# When silicon conduction alone gives the centre lag

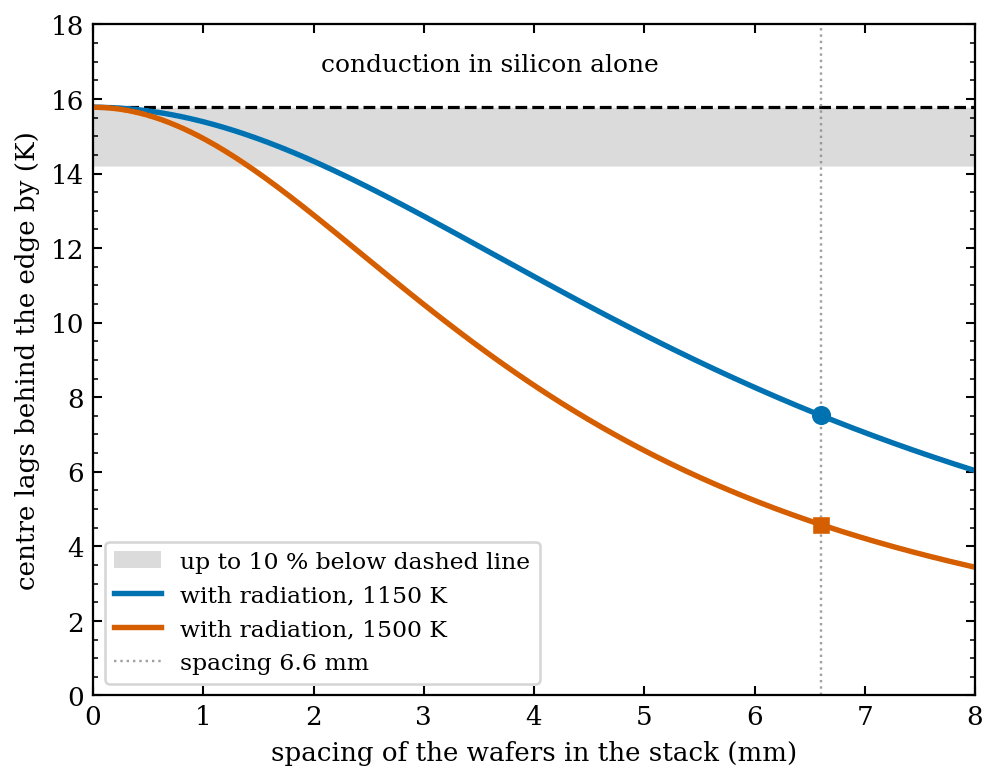

A stack of silicon wafers, radius 150 mm, is heated at a steady 1.8 K/min. If heat travels inward only through the silicon, the centre lags behind the edge by $\Delta_0=\rho c\beta R^2/4k$ (density $\rho$, specific heat $c$, ramp rate $\beta$, radius $R$, conductivity $k$). This is the dashed line. How far apart may the wafers stand before it fails by 10 %?

## Derivation

Radiation in the gaps carries heat inward in parallel with the silicon. Treat it as diffusion with a free path equal to the spacing $s$. Referred to the wafer thickness $t$, it adds

$$k_r=\frac{16\,\sigma T^3s^2}{3t},$$

where $\sigma$ is the Stefan–Boltzmann constant and $T$ the temperature. The required heat flow is unchanged, so the lag $\Delta$ obeys

$$\frac{\Delta}{\Delta_0}=\frac{1}{1+k_r/k}.$$

Requiring $\Delta\ge0.9\,\Delta_0$ gives $k_r\le k/9$, hence

$$s\le s_{10}=\sqrt{\frac{kt}{48\,\sigma T^3}}.$$

Ramp rate and radius have cancelled. With $k=23.5$ W/(m K), held fixed in the model, and $t=775$ µm, $s_{10}$ is 2.1 mm at 1150 K and 1.4 mm at 1500 K. ∎

## Test on the curves

Each curve should leave the grey band through its lower edge at its own $s_{10}$. A stricter check concerns the shape. Since $k_r\propto s^2$, tripling $s_{10}$ raises $k_r$ from $k/9$ to $k$, which halves the lag. Read off where the orange curve leaves the band, triple that spacing, and compare the curve's height there with the dashed line. The blue curve must pass the same test.

At the dotted line both markers lie beyond their half-height points, so $\Delta_0$ is more than twice the lag with radiation. The simple formula therefore serves closely packed stacks, up to $s_{10}$, and that limit shrinks as $T^{-3/2}$.

Run time: the run behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
